\section{Built-in field of a periodic polar multiple quantum well}

\subsection{Premises and conventions}

The structure is a stack of plane wurtzite layers in which a well of thickness $L_w$ alternates with a barrier of thickness $L_b$, so that the period is $L=L_w+L_b$. The coordinate $z$ is normal to the layers and points along the polar axis of the crystal, in the $+c$ direction. One well occupies $0<z<L_w$, and the following barrier occupies $L_w<z<L$. The index $j$ stands for $w$ or $b$.

SI units are used, and $q>0$ is the elementary charge. The symbol $\varepsilon_j$ denotes an absolute permittivity, that is, a dielectric constant multiplied by the vacuum permittivity $\varepsilon_0$. The electric field $F$, the displacement $D$ and the polarisation $P$ are $z$ components, counted positive along $+z$. The electrostatic potential $\phi$ is defined by $F=-d\phi/dz$, and the electrostatic energy of an electron is $-q\phi$. The derivation rests on four premises.

\begin{description}
\item[(P1) Geometry.] The layers are homogeneous continua, unbounded in the plane and joined at abrupt interfaces. The state is static, and all quantities, the potential included, are independent of $x$ and $y$.

\item[(P2) Linear polar dielectrics.] In layer $j$,
\begin{equation}
D=\varepsilon_j F+P_j ,
\label{eq:const}
\end{equation}
where $\varepsilon_j>0$ is the static permittivity along $z$ and $P_j$ is the polarisation of the strained layer at zero field. Both $P_w$ and $P_b$ are measured from a common reference, chosen so that their difference gives the bound charge of an interface at zero field.

\item[(P3) No free charge.] Neither the layers nor the interfaces contain mobile carriers, ionised dopants or charged traps.

\item[(P4) Zero net voltage per period.] The potential drop across one period,
\begin{equation}
v\equiv\phi(0)-\phi(L)=\int_0^L F\,dz ,
\label{eq:vdef}
\end{equation}
is zero.
\end{description}

The polarisation step is defined as barrier minus well,
\begin{equation}
\Delta P\equiv P_b-P_w ,
\label{eq:dP}
\end{equation}
and it is taken to be nonzero wherever a field or a voltage appears in a denominator.

\subsection{The constitutive law of a strained layer}

The form \eqref{eq:const} follows from linear piezoelectricity under three mechanical conditions. First, all layers share an in-plane lattice constant $a_s$ that is held fixed, so that a layer with unstrained lattice constant $a_j$ has the strains $u_{xx}=u_{yy}=u=(a_s-a_j)/a_j$ and no shear. Second, the outer face of the stack carries no load. Third, stresses quadratic in the field are left out.

With the layer index suppressed, the normal stress $T_{zz}$ and the displacement of a wurtzite layer are
\begin{align}
T_{zz}&=2C_{13}u+C_{33}u_{zz}-e_{33}F ,
\label{eq:stress}\\
D&=\varepsilon^{u}F+P^{\mathrm{sp}}+2e_{31}u+e_{33}u_{zz} .
\label{eq:Dfull}
\end{align}
Here $C_{13}$ and $C_{33}$ are elastic constants at fixed field, $\varepsilon^{u}$ is the permittivity at fixed strain, and $P^{\mathrm{sp}}$ is the spontaneous polarisation. The piezoelectric coefficients $e_{31}$ and $e_{33}$ are the strain derivatives of the polarisation, taken as charge per unit area of the strained layer and measured from the reference of (P2). The factors of 2 collect the equal contributions of $u_{xx}$ and $u_{yy}$.

Mechanical equilibrium requires $dT_{zz}/dz=0$, and the unloaded face sets this constant stress to zero. Equation \eqref{eq:stress} then gives the strain along the axis,
\begin{equation}
u_{zz}=\frac{e_{33}F-2C_{13}u}{C_{33}} .
\label{eq:uzz}
\end{equation}
Inserting \eqref{eq:uzz} into \eqref{eq:Dfull} and separating the term proportional to $F$ from the rest yields \eqref{eq:const}, with
\begin{equation}
\varepsilon=\varepsilon^{u}+\frac{e_{33}^2}{C_{33}},
\qquad
P=P^{\mathrm{sp}}+2\left(e_{31}-e_{33}\frac{C_{13}}{C_{33}}\right)u .
\label{eq:epsP}
\end{equation}
Thus $P_j$ contains the spontaneous and the piezoelectric polarisation, while the whole response to the field, including the strain that the field induces, is contained in $\varepsilon_j$. Neither quantity depends on the field that is to be found.

\subsection{Gauss's law}

By (P1), the divergence of the displacement reduces to $dD/dz$. Gauss's law equates it to the density of free charge, which vanishes by (P3):
\begin{equation}
\frac{dD}{dz}=0 .
\label{eq:gauss}
\end{equation}
Inside a layer, $\varepsilon_j$ and $P_j$ are constants, so \eqref{eq:const} and \eqref{eq:gauss} make the field uniform there. At an interface, integration of Gauss's law over a vanishingly thin slice shows that the jump of $D$ equals the free sheet charge, which is also zero. The displacement therefore has a single value throughout the stack, and
\begin{equation}
F_w=\frac{D-P_w}{\varepsilon_w},
\qquad
F_b=\frac{D-P_b}{\varepsilon_b} .
\label{eq:FofD}
\end{equation}
All wells consequently carry the same field $F_w$ and all barriers the same field $F_b$. The field has period $L$, and the drop $v$ is the same for every period. Eliminating $D$ between the two expressions in \eqref{eq:FofD} gives
\begin{equation}
\varepsilon_wF_w-\varepsilon_bF_b=\Delta P .
\label{eq:jump}
\end{equation}

The source term of \eqref{eq:jump} is a sheet of bound charge. The zero-field polarisation carries the charge density $-dP/dz$. At $z=0$ it steps from $P_b$ to $P_w$, which leaves a sheet charge $+\Delta P$; at $z=L_w$ it steps back, which leaves $-\Delta P$. Each period is therefore neutral.

Equation \eqref{eq:jump} is one relation between two unknowns. A change of $D$ by any amount $\delta$ adds $\delta/\varepsilon_w$ to $F_w$ and $\delta/\varepsilon_b$ to $F_b$ and leaves \eqref{eq:jump} satisfied. Premises (P1)--(P3) thus allow a one-parameter family of states, labelled by $D$, and a further condition is needed to select one of them.

\subsection{The fields at zero net voltage}

Since the field is uniform in each layer, the integral \eqref{eq:vdef} is
\begin{equation}
v=F_wL_w+F_bL_b .
\label{eq:vsum}
\end{equation}
Premise (P4) sets this sum to zero, so that $F_b=-F_wL_w/L_b$. Substitution into \eqref{eq:jump} gives
\begin{equation}
\left(\varepsilon_w+\varepsilon_b\frac{L_w}{L_b}\right)F_w=\Delta P .
\label{eq:step}
\end{equation}
Multiplying by $L_b$ and dividing by the resulting coefficient of $F_w$ yields the built-in fields:
\begin{align}
F_w&=\frac{(P_b-P_w)\,L_b}{\varepsilon_wL_b+\varepsilon_bL_w},
\label{eq:Fw}\\
F_b&=-F_w\frac{L_w}{L_b}
=-\frac{(P_b-P_w)\,L_w}{\varepsilon_wL_b+\varepsilon_bL_w} .
\label{eq:Fb}
\end{align}
The common denominator,
\begin{equation}
\Lambda\equiv\varepsilon_wL_b+\varepsilon_bL_w ,
\label{eq:Lambda}
\end{equation}
is the determinant of the linear system formed by \eqref{eq:jump} and \eqref{eq:vsum}. It is positive, so the solution exists and is unique for all positive thicknesses and permittivities under (P1)--(P4).

The well field has the sign of $\Delta P$ and the barrier field has the opposite sign, so that in each layer the field points from the positive sheet to the negative one. The ratio $|F_w/F_b|=L_b/L_w$ is independent of the permittivities, and the thinner layer carries the stronger field. Adding the same constant to $P_w$ and $P_b$ changes neither field. Exchanging the labels $w$ and $b$ reverses $\Delta P$ and turns \eqref{eq:Fw} into \eqref{eq:Fb}.

The displacement in this state follows from inserting \eqref{eq:FofD} into \eqref{eq:vsum}:
\begin{equation}
v=SD-Q,
\qquad
S=\sum_j\frac{L_j}{\varepsilon_j},
\qquad
Q=\sum_j\frac{P_jL_j}{\varepsilon_j} .
\label{eq:SQ}
\end{equation}
It follows that $v$ vanishes at
\begin{equation}
D_0=\frac{Q}{S}=(1-\eta)P_w+\eta P_b,
\qquad
\eta\equiv\frac{L_b/\varepsilon_b}{S}=\frac{\varepsilon_wL_b}{\Lambda} .
\label{eq:D0}
\end{equation}
Because $0<\eta<1$, the displacement is a weighted mean of the two polarisations, with weights proportional to $L_j/\varepsilon_j$. The steps leading to \eqref{eq:SQ} make no use of the number of layers in a period. For a period of any number of layers, the fields are therefore $F_j=(Q/S-P_j)/\varepsilon_j$, with the sums extended over all of them.

\subsection{Potential profile and field energy}

The potential drop across one well is
\begin{equation}
U\equiv\phi(0)-\phi(L_w)=F_wL_w=\frac{\Delta P\,L_wL_b}{\Lambda}
=\frac{\Delta P}{c_w+c_b},
\label{eq:U}
\end{equation}
where $c_j=\varepsilon_j/L_j$ is the capacitance of layer $j$ per unit area. The last form is obtained by dividing numerator and denominator by $L_wL_b$. The two capacitances add because the planes $z=0$ and $z=L$ are at the same potential, so that the sheet at $z=L_w$ charges the well and the barrier in parallel.

With the choice $\phi(0)=0$, integration of the field gives
\begin{equation}
\phi(z)=
\begin{cases}
-U\,z/L_w, & 0\le z\le L_w,\\
-U\,(L-z)/L_b, & L_w\le z\le L,
\end{cases}
\label{eq:phi}
\end{equation}
and $\phi(z+L)=\phi(z)$. The potential is a continuous triangular wave whose extrema lie at the interfaces. Its peak-to-peak amplitude is $|U|$, however many periods the stack contains.

The state selected by (P4) also has a variational property. For any member of the family \eqref{eq:FofD}, define the field energy per period and unit area as
\begin{equation}
W(D)=\frac12\int_0^L\varepsilon F^2\,dz
=\frac12\sum_j\frac{L_j}{\varepsilon_j}\,(D-P_j)^2 .
\label{eq:W}
\end{equation}
Differentiation and comparison with \eqref{eq:SQ} give
\begin{equation}
\frac{dW}{dD}=SD-Q=v,
\qquad
\frac{d^2W}{dD^2}=S>0 .
\label{eq:dW}
\end{equation}
Hence $W$ has its single minimum at $v=0$. With $F_w=U/L_w$ and $F_b=-U/L_b$, the minimum value is
\begin{equation}
W(D_0)=\tfrac12(c_w+c_b)U^2=\tfrac12\,\Delta P\,U .
\label{eq:Wmin}
\end{equation}

\subsection{The same result from the total interface charge}

The screening contained in $\Lambda$ can be made explicit by solving Poisson's equation with all charges treated as sources in vacuum. The full polarisation of layer $j$, including the induced part, is $P_j+(\varepsilon_j-\varepsilon_0)F_j$. It is uniform within the layer and so produces no volume charge. Its step at $z=0$ produces the total sheet charge
\begin{equation}
\sigma=\Delta P+(\varepsilon_b-\varepsilon_0)F_b-(\varepsilon_w-\varepsilon_0)F_w ,
\label{eq:sigma}
\end{equation}
and its step at $z=L_w$ produces $-\sigma$. The charge density of the periodic stack is then
\begin{equation}
\rho(z)=\sigma\sum_{m=-\infty}^{\infty}\bigl[\delta(z-mL)-\delta(z-L_w-mL)\bigr].
\label{eq:rho}
\end{equation}

By (P4), the potential is periodic, so both $\rho$ and $\phi$ can be expanded in the functions $\exp(ik_nz)$ with $k_n=2\pi n/L$ and integer $n$. Integration of \eqref{eq:rho} over one period, followed by use of $\varepsilon_0\,d^2\phi/dz^2=-\rho$, gives the coefficients
\begin{equation}
\rho_n=\frac{\sigma}{L}\bigl[1-\exp(-ik_nL_w)\bigr],
\qquad
\phi_n=\frac{\rho_n}{\varepsilon_0k_n^2}\quad(n\neq0).
\label{eq:coeff}
\end{equation}
The equation for $n=0$ is satisfied because $\rho_0=0$, and the constant $\phi_0$ drops out of potential differences. With the well fraction $f=L_w/L$, one has $|1-\exp(ik_nL_w)|^2=4\sin^2(\pi nf)$. Combining the terms $n$ and $-n$ then gives
\begin{equation}
U=\sum_{n\neq0}\phi_n\bigl[1-\exp(ik_nL_w)\bigr]
=\frac{2\sigma L}{\pi^2\varepsilon_0}\sum_{n=1}^{\infty}\frac{\sin^2(\pi nf)}{n^2} .
\label{eq:Useries}
\end{equation}

To evaluate the sum, consider the periodic function that equals 1 in the wells and 0 in the barriers. Its mean and its mean square both equal $f$, and its Fourier coefficients for $n\neq0$ have the squared modulus $\sin^2(\pi nf)/(\pi n)^2$. Parseval's theorem, which applies because the function is square-integrable over a period, gives
\begin{equation}
f=f^2+\frac{2}{\pi^2}\sum_{n=1}^{\infty}\frac{\sin^2(\pi nf)}{n^2} .
\label{eq:parseval}
\end{equation}
The sum is therefore $\pi^2f(1-f)/2$, and \eqref{eq:Useries} becomes $U=\sigma L_wL_b/(\varepsilon_0L)$. Dividing $U$ by $L_w$ and $-U$ by $L_b$ yields
\begin{equation}
F_w=\frac{\sigma L_b}{\varepsilon_0L},
\qquad
F_b=-\frac{\sigma L_w}{\varepsilon_0L} .
\label{eq:Fsigma}
\end{equation}
Inserting these fields into \eqref{eq:sigma} gives $\sigma=\Delta P-\sigma[\Lambda/(\varepsilon_0L)-1]$, whose solution is
\begin{equation}
\sigma=\frac{\varepsilon_0L}{\Lambda}\,\Delta P .
\label{eq:sigmasol}
\end{equation}
Equations \eqref{eq:Fsigma} and \eqref{eq:sigmasol} together reproduce \eqref{eq:Fw} and \eqref{eq:Fb}. The interface charge is thus screened by the effective permittivity $\Lambda/L$, an average in which the permittivity of each layer is weighted by the thickness of the other layer.

\subsection{Dependence on the layer parameters}

In terms of the weight $\eta$ of \eqref{eq:D0}, the fields are
\begin{equation}
F_w=\eta\,\frac{\Delta P}{\varepsilon_w},
\qquad
F_b=-(1-\eta)\,\frac{\Delta P}{\varepsilon_b} .
\label{eq:Feta}
\end{equation}
The thicknesses enter $\eta$ through their ratio. Scaling both by the same factor therefore leaves the fields unchanged and multiplies $U$ by that factor.

For $L_b/L_w\to\infty$, the weight $\eta$ tends to 1, the barrier field tends to zero, and the well field tends to the value for an isolated well,
\begin{equation}
F_\infty=\frac{\Delta P}{\varepsilon_w} .
\label{eq:Finf}
\end{equation}
For any finite ratio, $|F_w|=\eta|F_\infty|<|F_\infty|$. In the opposite limit, $L_b/L_w\to0$, the barrier field tends to $-\Delta P/\varepsilon_b$, and the well field vanishes as $\Delta P\,L_b/(\varepsilon_bL_w)$. For equal thicknesses,
\begin{equation}
F_w=-F_b=\frac{\Delta P}{\varepsilon_w+\varepsilon_b}
\qquad(L_w=L_b).
\label{eq:equal}
\end{equation}

Differentiating the logarithm of the magnitude of \eqref{eq:Fw} gives the response to small changes of the parameters:
\begin{equation}
\frac{dF_w}{F_w}=\frac{d\Delta P}{\Delta P}
+(1-\eta)\left(\frac{dL_b}{L_b}-\frac{dL_w}{L_w}-\frac{d\varepsilon_b}{\varepsilon_b}\right)
-\eta\,\frac{d\varepsilon_w}{\varepsilon_w} .
\label{eq:sens}
\end{equation}
At fixed $\Delta P$, the magnitude of the well field therefore rises with the barrier thickness and falls with the well thickness and with either permittivity. Finally, dropping one of the two positive capacitances from the denominator of \eqref{eq:U} gives the bound
\begin{equation}
|U|<|\Delta P|\,\min\left(\frac{L_w}{\varepsilon_w},\frac{L_b}{\varepsilon_b}\right).
\label{eq:Ubound}
\end{equation}

\subsection{Finite stacks and the zero-voltage premise}

To find when (P4) is met, keep (P1)--(P3) and allow an arbitrary drop $v$. Equation \eqref{eq:SQ} gives $D=D_0+v/S$, with $S=\Lambda/(\varepsilon_w\varepsilon_b)$. By \eqref{eq:FofD}, the fields become
\begin{equation}
F_w(v)=\frac{\Delta P\,L_b+\varepsilon_bv}{\Lambda},
\qquad
F_b(v)=\frac{-\Delta P\,L_w+\varepsilon_wv}{\Lambda} .
\label{eq:Fv}
\end{equation}
The first of these can be written as
\begin{equation}
F_w(v)=F_w(0)\left(1-\frac{v}{v_0}\right),
\qquad
v_0=-\frac{\Delta P\,L_b}{\varepsilon_b},
\label{eq:v0}
\end{equation}
where $F_w(0)$ is the field \eqref{eq:Fw} and $v_0$ is the drop per period that cancels the well field.

Now place $N$ whole periods between two ideal plane electrodes. Let $V$ be the electrostatic potential at the lower electrode, which lies at smaller $z$, minus that at the upper one. Between the periodic part and the electrodes there may be end layers that obey (P1)--(P3), and for these let $S_e$ and $Q_e$ denote the sums defined as in \eqref{eq:SQ}. The displacement is the same in the end layers as in the periodic part, so the drops add to
\begin{equation}
V=Nv+S_eD-Q_e .
\label{eq:Vtot}
\end{equation}
Substituting $D=D_0+v/S$ and solving for $v$ gives
\begin{equation}
v=\frac{V-V_e}{N+S_e/S},
\qquad
V_e\equiv S_eD_0-Q_e .
\label{eq:vN}
\end{equation}

Premise (P4) therefore holds for any $N$ when $V=V_e$. This includes a stack without end layers between electrodes at equal electrostatic potential. For other values of $V$, equations \eqref{eq:v0} and \eqref{eq:vN}, with $S_e\ge0$, bound the relative departure from \eqref{eq:Fw}:
\begin{equation}
\left|\frac{F_w(v)-F_w(0)}{F_w(0)}\right|
=\left|\frac{v}{v_0}\right|
\le\frac{\varepsilon_b\,|V-V_e|}{N\,|\Delta P|\,L_b} .
\label{eq:Nbound}
\end{equation}
At fixed $V$ and fixed end layers, the fields thus approach \eqref{eq:Fw} and \eqref{eq:Fb} as $N\to\infty$, with a difference that falls as $1/N$.

\subsection{A sufficient condition for the absence of carriers}

Premise (P3) can be checked against the potential \eqref{eq:phi} in a band-edge model. Take the stack to be undoped and free of traps, and let the conduction and valence band edges follow the potential:
\begin{equation}
E_c(z)=E_{c,j}-q\phi(z),
\qquad
E_v(z)=E_{v,j}-q\phi(z).
\label{eq:edges}
\end{equation}
Assume that the gap of the barrier encloses that of the well, $E_{c,b}\ge E_{c,w}$ and $E_{v,b}\le E_{v,w}$, and write $E_g=E_{c,w}-E_{v,w}$ for the gap of the well.

The potential runs through its full range within each well. The lowest conduction band edge therefore lies in the well at the interface where $\phi$ is highest, which is the positively charged one. The highest valence band edge lies in the well at the negatively charged interface. The energy interval between these two extrema is
\begin{equation}
G\equiv\min_zE_c(z)-\max_zE_v(z)=E_g-q|U| .
\label{eq:G}
\end{equation}

In an effective-mass description with positive electron and hole masses, the kinetic energies are non-negative. No conduction state then lies below $\min E_c$, and no valence state lies above $\max E_v$. If
\begin{equation}
q|U|<E_g ,
\label{eq:criterion}
\end{equation}
a single Fermi level can be placed in an interval that is free of states throughout the periodic stack. The ground state then has full valence bands and empty conduction bands, as (P3) requires. By \eqref{eq:Ubound} and \eqref{eq:v0}, $|U|<|v_0|$, so a barrier thin enough that $q|v_0|\le E_g$ secures \eqref{eq:criterion} for every well thickness.

\subsection{Numerical illustration: a GaN/AlN short-period superlattice}

Consider a model superlattice with GaN wells of thickness $L_w=1.5$~nm and AlN barriers of thickness $L_b=1.5$~nm. For the permittivities of the layers, the model adopts the compiled static dielectric constants of the bulk crystals along the $c$ axis: $\varepsilon_w/\varepsilon_0=10.4$ for GaN (Ioffe Institute) and $\varepsilon_b/\varepsilon_0=9.21$ for AlN (Feneberg 2013). For the gap of the well it adopts the compiled bulk value for GaN, $E_g=3.44$~eV (Wing 2021), and the band alignment of \eqref{eq:edges} and the inequalities following it is assumed.

The polarisation step, spontaneous and piezoelectric parts together, is an assumed parameter, $\Delta P=-0.1\ \mathrm{C/m^2}$. All the results below are therefore those of the model. The assumed step corresponds to 0.624 elementary charges per $\mathrm{nm}^2$, with the negative sheet at $z=0$ and the positive sheet at $z=L_w$.

Equations \eqref{eq:Fw} and \eqref{eq:Fb}, which here reduce to \eqref{eq:equal}, give
\begin{equation}
F_w=-5.76\ \mathrm{MV/cm},
\qquad
F_b=5.76\ \mathrm{MV/cm}.
\label{eq:numF}
\end{equation}
The well field points along $-z$ and the barrier field along $+z$. The weight in \eqref{eq:Feta} is $\eta=0.530$, and this is the ratio of the well field to the field $F_\infty=-10.9$~MV/cm of an isolated well with the same polarisation step. By \eqref{eq:sigmasol}, the induced polarisation reduces the interface charge to the fraction $\sigma/\Delta P=0.102$ of its zero-field value.

Compared with the field $|F_\infty|$ of an isolated well, the well field of the superlattice is weaker at every thickness ratio, as the plot of $|F_w|$ and $|F_b|$ against $L_b/L_w$ shows for $\Delta P=-0.1\ \mathrm{C/m^2}$, $\varepsilon_w/\varepsilon_0=10.4$ and $\varepsilon_b/\varepsilon_0=9.21$. The two curves cross at equal thicknesses, at 5.76~MV/cm, and on either side the thinner layer carries the stronger field. For thick barriers $|F_w|$ approaches $|F_\infty|$, while for thin barriers it vanishes and $|F_b|$ approaches $|\Delta P|/\varepsilon_b=12.3$~MV/cm.

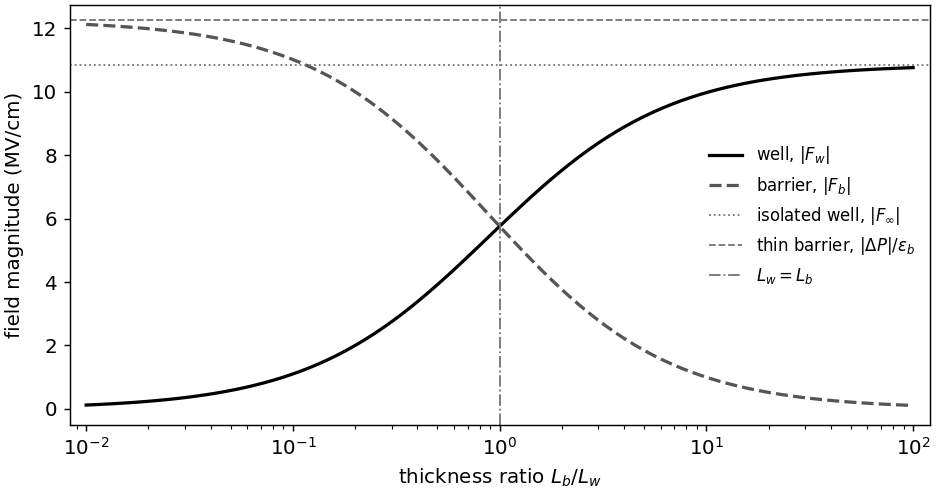

The drop across one well and the drop per period that would cancel the well field follow from \eqref{eq:U} and \eqref{eq:v0}:
\begin{equation}
U=-0.864\ \mathrm{V},
\qquad
v_0=1.84\ \mathrm{V}.
\label{eq:numU}
\end{equation}
If 50 periods without end layers are held at $V=1$~V, equation \eqref{eq:vN} gives $v=20$~mV. The well field is then $-5.70$~MV/cm, smaller in magnitude than the zero-voltage value by 1.1\,\%.

At zero net voltage, the conduction band edge is lowest at $z=L_w$ and the valence band edge is highest at $z=0$. By \eqref{eq:G}, they are separated by $G=2.58$~eV. This interval is positive, so the model satisfies \eqref{eq:criterion}, and the fields \eqref{eq:numF} are consistent with a ground state without free charge. Since $q|v_0|<E_g$ as well, the criterion remains satisfied for every well thickness at this barrier thickness and polarisation step.